# Lindhard's reduced form of nuclear stopping: comments in the margin

**The statement.** An ion of mass $M_1$, nuclear charge number $Z_1$ and laboratory kinetic energy $E$ moves through atoms of mass $M_2$ and charge number $Z_2$ with number density $N$. With

$$\epsilon=\frac{aM_2E}{Z_1Z_2e^2(M_1+M_2)},\qquad \rho=\pi a^2\gamma Nx,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2},$$

the nuclear energy loss obeys

$$-\frac{d\epsilon}{d\rho}=s_n(\epsilon)\quad\Longleftrightarrow\quad S_n(E)=4\pi a\,Z_1Z_2e^2\,\frac{M_1}{M_1+M_2}\,s_n(\epsilon).$$

The function $s_n$ is the same for all pairs of ion and target atom that share one screening function.

## Comment 1, on the symbols and premises

Here $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge, so $e^2$ is an energy times a length. The coordinate $x$ is the length of path travelled, not the depth below a surface. The premises are these.

1. Each collision is elastic, involves two bodies, and follows classical non-relativistic mechanics. The struck atom is free and initially at rest.
2. The interaction energy is $V(r)=(Z_1Z_2e^2/r)\,\varphi(r/a)$. The length $a$ may differ from pair to pair, but the function $\varphi$ may not. It is continuous, non-negative and non-increasing, with $\varphi(0)=1$.
3. The atoms are placed at random, and the losses in successive collisions add.
4. The integral over impact parameters in Comment 5 converges.
5. $E(x)$ is the energy obtained by following the mean nuclear loss continuously. Electronic loss is left out of this equation.

## Comment 2, on "the nuclear loss"

In a path element $dx$, the expected number of atoms met with impact parameter between $p$ and $p+dp$ is $N\,2\pi p\,dp\,dx$. If such a collision transfers the energy $T(E,p)$, the mean loss is

$$-\frac{dE}{dx}=N S_n(E),\qquad S_n(E)=\int_0^\infty T(E,p)\,2\pi p\,dp .$$

This defines the stopping cross-section $S_n$, which has the dimension of energy times area.

## Comment 3, on where $\gamma$ comes from

Let the ion arrive with velocity $v$ along the $x$ axis. The centre of mass moves with $V_c=M_1v/(M_1+M_2)$. In its frame the target atom arrives with velocity $(-V_c,0)$. An elastic collision preserves its speed there and turns its velocity through the angle $\theta$, to $(-V_c\cos\theta,-V_c\sin\theta)$, where the sign of the second component fixes the side of the deflection. Adding $V_c$ along $x$ returns to the laboratory, where the atom's kinetic energy is

$$T=\frac{M_2V_c^2}{2}\left[(1-\cos\theta)^2+\sin^2\theta\right]=2M_2V_c^2\sin^2\frac{\theta}{2}.$$

Inserting $V_c$ and $E=M_1v^2/2$ gives

$$T=\gamma E\sin^2\frac{\theta}{2}.$$

So $\gamma E$ is the transfer in a head-on collision, for which $\theta=\pi$.

## Comment 4, on why $\epsilon$ contains $M_2/(M_1+M_2)$

The deflection is governed by the relative motion, not by the laboratory energy. With the reduced mass $\mu=M_1M_2/(M_1+M_2)$, the energy of relative motion is

$$E_c=\frac{\mu v^2}{2}=\frac{M_2}{M_1+M_2}E .$$

The angular momentum is $\mu vp$. Its conservation and that of energy give, for the separation $r$ and the polar angle $\chi$,

$$\dot r^2=v^2\left[1-\frac{V(r)}{E_c}-\frac{p^2}{r^2}\right],\qquad \dot\chi=\frac{vp}{r^2}.$$

Dividing $\dot\chi$ by $|\dot r|$ gives the angle swept per unit change of $r$. The incoming and outgoing halves of the orbit are mirror images, and an undeflected orbit sweeps $\pi$. Therefore

$$\theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-V(r)/E_c-p^2/r^2}},$$

where the bracket vanishes at $r_0$.

Now measure lengths in units of $a$, with $R=r/a$ and $b=p/a$. The potential term becomes

$$\frac{V}{E_c}=\frac{Z_1Z_2e^2}{aE_c}\,\frac{\varphi(R)}{R}=\frac{\varphi(R)}{\epsilon R},\qquad \epsilon=\frac{aE_c}{Z_1Z_2e^2},$$

and this $\epsilon$ is the one in the statement. The deflection is

$$\theta(\epsilon,b)=\pi-2b\int_{R_0}^{\infty}\frac{dR}{R^2\sqrt{1-\varphi(R)/(\epsilon R)-b^2/R^2}} .$$

The turning point introduces no further parameter. Since $\varphi/R$ decreases wherever $\varphi>0$, the expression under the root has a single zero for $b>0$, and $R_0$ is fixed by $\epsilon$, $b$ and $\varphi$. Masses, charges and $a$ have all been absorbed into $\epsilon$ and $b$.

The reduced energy is also a ratio of lengths. Two bare nuclei meeting head-on would stop at the separation $d=Z_1Z_2e^2/E_c$, so $\epsilon=a/d$.

## Comment 5, on the step to $s_n$

Insert $T$ and $p=ab$ into the definition of $S_n$:

$$S_n=\pi a^2\gamma E\;2\int_0^\infty \sin^2\frac{\theta(\epsilon,b)}{2}\,b\,db .$$

The integral depends on $\epsilon$ and $\varphi$ alone. The factor $E$ outside is still a laboratory energy, so a factor $\epsilon$ is put into the definition

$$s_n(\epsilon)=2\epsilon\int_0^\infty\sin^2\frac{\theta(\epsilon,b)}{2}\,b\,db,\qquad\text{so that}\qquad S_n=\pi a^2\gamma\,\frac{E}{\epsilon}\,s_n(\epsilon).$$

For a given pair, $E/\epsilon$ is a constant, and

$$\pi a^2\gamma\frac{E}{\epsilon}
=\pi a^2\,\frac{4M_1M_2}{(M_1+M_2)^2}\,\frac{Z_1Z_2e^2(M_1+M_2)}{aM_2}
=4\pi a\,Z_1Z_2e^2\frac{M_1}{M_1+M_2}.$$

The $M_2$ of $\gamma$ cancels against the $M_2$ of $\epsilon$. This leaves $M_1$ in the numerator and proves the formula for $S_n$.

## Comment 6, on the differential equation

Along the path $d\epsilon=(\epsilon/E)\,dE$, because $\epsilon/E$ is constant, and $d\rho=\pi a^2\gamma N\,dx$. Hence

$$-\frac{d\epsilon}{d\rho}=\frac{\epsilon}{E}\,\frac{1}{\pi a^2\gamma N}\left(-\frac{dE}{dx}\right)=\frac{\epsilon\,S_n}{\pi a^2\gamma E}=s_n(\epsilon).$$

Each equality can be read backwards, so the two forms in the statement are equivalent. The density $N$ enters through $\rho$ and not through $s_n$.

## Comment 7, on "a common screening function"

Two pairs with the same $\varphi$ have the same $\theta(\epsilon,b)$, hence the same $s_n(\epsilon)$, even if their lengths $a$ differ. If $\varphi$ itself changes from pair to pair, this argument no longer gives a common curve.

The division of $V$ into $a$ and $\varphi$ is a convention. Replace $a$ by $a'=\lambda a$ and $\varphi(R)$ by $\varphi'(R')=\varphi(\lambda R')$. Then $V$ is unchanged, and so is $S_n$. The reduced energy becomes $\epsilon'=\lambda\epsilon$, while the prefactor of $S_n$ grows by $\lambda$, so

$$s_n'(\lambda\epsilon)=\frac{s_n(\epsilon)}{\lambda}.$$

A tabulated $s_n$ therefore has a meaning together with its own $a$ and $\varphi$.

## Comment 8, on why screening is needed

Set $\varphi=1$ and $u=1/R$. The orbit integral becomes

$$\int_0^{u_0}\frac{b\,du}{\sqrt{1-u/\epsilon-b^2u^2}}=\arccos\frac{1}{\sqrt{1+4\epsilon^2b^2}},$$

as completing the square shows. Since $\theta/2$ is $\pi/2$ minus this angle, $\sin^2(\theta/2)=1/(1+4\epsilon^2b^2)$. Integration up to a largest impact parameter $B$ gives

$$2\epsilon\int_0^B\frac{b\,db}{1+4\epsilon^2b^2}=\frac{\ln(1+4\epsilon^2B^2)}{4\epsilon},$$

which grows without bound as $B\to\infty$. The bare Coulomb potential violates premise 4 and has no finite $s_n$.

## Comment 9, on a case that can be solved completely

Let the ion act as a point charge $Z_1q_e$. Let the target be a nucleus surrounded by a thin spherical shell of radius $a$, which carries the charge $-Z_2q_e$ and moves rigidly with the nucleus. By Gauss's law the interaction energy is $Z_1Z_2e^2(1/r-1/a)$ inside the shell and zero outside. Thus

$$\varphi(R)=1-R\quad(R<1),\qquad \varphi(R)=0\quad(R\ge1).$$

For $b\ge1$ the ion misses the shell and $\theta=0$. This makes the integral for $s_n$ converge.

For $0<b<1$ put $u=1/R$ and split the orbit at the shell. The outer part contributes

$$\int_0^1\frac{b\,du}{\sqrt{1-b^2u^2}}=\arcsin b .$$

Inside, the expression under the root is

$$1+\frac1\epsilon-\frac u\epsilon-b^2u^2
=1+\frac1\epsilon+\frac{1}{4\epsilon^2b^2}-b^2\left(u+\frac{1}{2\epsilon b^2}\right)^2 .$$

Its integral from $u=1$ to the turning point is an arcsine that reaches $\pi/2$ at the upper limit. The inner part is therefore $\arccos A$, with

$$A=\frac{1+2\epsilon b^2}{\sqrt D},\qquad D=1+4\epsilon(1+\epsilon)b^2 .$$

Collecting both parts,

$$\frac\theta2=\frac\pi2-\arcsin b-\arccos A=\arccos b-\arccos A .$$

From the definition of $A$,

$$1-A^2=\frac{4\epsilon^2b^2(1-b^2)}{D}.$$

The sine of the difference is then

$$\sin\frac\theta2=\sqrt{1-b^2}\,A-b\sqrt{1-A^2}
=\sqrt{\frac{1-b^2}{D}}\left(1+2\epsilon b^2-2\epsilon b^2\right)=\sqrt{\frac{1-b^2}{D}} .$$

With $y=b^2$ and $K=4\epsilon(1+\epsilon)$, so that $1+K=(1+2\epsilon)^2$,

$$s_n=\epsilon\int_0^1\frac{1-y}{1+Ky}\,dy=\epsilon\left[\frac{1+K}{K^2}\ln(1+K)-\frac1K\right],$$

and therefore

$$s_n(\epsilon)=\frac{(1+2\epsilon)^2\ln(1+2\epsilon)}{8\epsilon(1+\epsilon)^2}-\frac{1}{4(1+\epsilon)} .$$

As $\epsilon\to0$, $K\to0$ and the integral over $y$ tends to $1/2$, so $s_n/\epsilon\to1/2$. Comment 5 then gives $S_n/E\to\pi a^2\gamma/2$. This is the stopping by a hard sphere of radius $a$, for which $\sin^2(\theta/2)=1-b^2$ and the mean transfer over the disc $\pi a^2$ is $\gamma E/2$.

The plot below shows $s_n(\epsilon)$ for the shell screening together with the hard-sphere limit $\epsilon/2$; no other parameter enters. The two curves merge at small $\epsilon$, but the full result then falls below the limit, passes through a maximum near $\epsilon=$ 1.8 and decreases at higher energies.

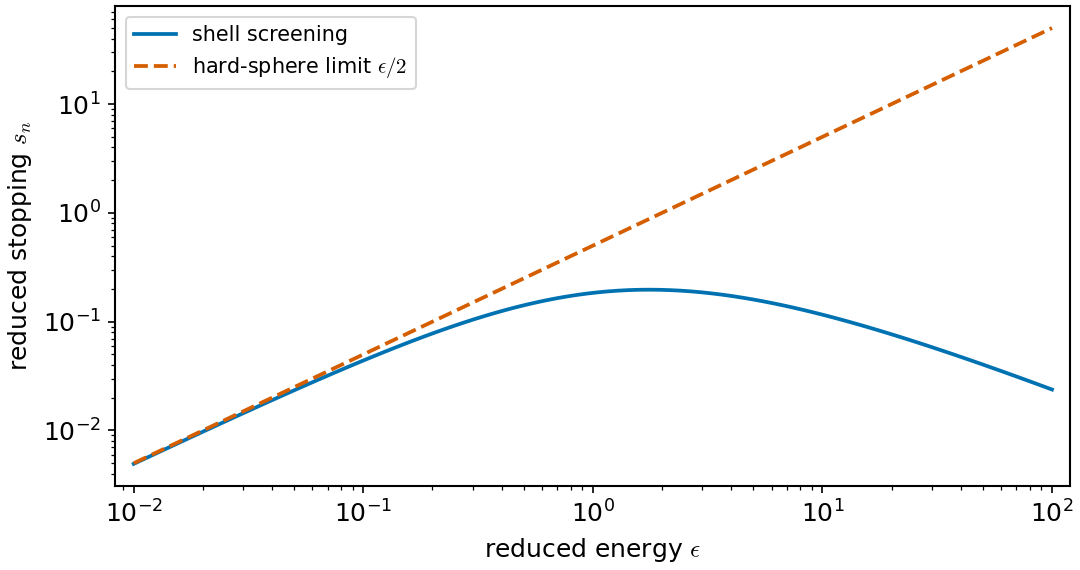

## Comment 10, on the numbers for boron at 20 keV in silicon

Take $Z_1=5$, $M_1=11$ amu for the ion and $Z_2=14$, $M_2=28$ amu for the target atom. The target is a model of silicon with randomly placed atoms, an assumed density $N=$ 5.0 × 10²² cm$^{-3}$ and the shell screening of Comment 9 with an assumed radius $a=$ 0.2 Å. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Relative energy | $E_c=M_2E/(M_1+M_2)$ | 14.4 keV |
| Transfer factor | $\gamma=4M_1M_2/(M_1+M_2)^2$ | 0.810 |
| Reduced energy | $\epsilon=aE_c/(Z_1Z_2e^2)$ | 2.85 |
| Reduced stopping | $s_n(\epsilon)$ of Comment 9 | 0.188 |
| Reduced path per length | $\rho/x=\pi a^2\gamma N$ | 0.0509 nm$^{-1}$ |

The stopping cross-section follows as

$$S_n=4\pi a\,Z_1Z_2e^2\frac{M_1}{M_1+M_2}s_n(\epsilon),$$

which is 1.34 eV nm². Multiplication by $N$ gives the nuclear loss $-dE/dx=$ 67.1 eV/nm at the initial energy. The reduced equation gives the same value through

$$-\frac{dE}{dx}=\frac{E}{\epsilon}\,\frac{\rho}{x}\,s_n(\epsilon).$$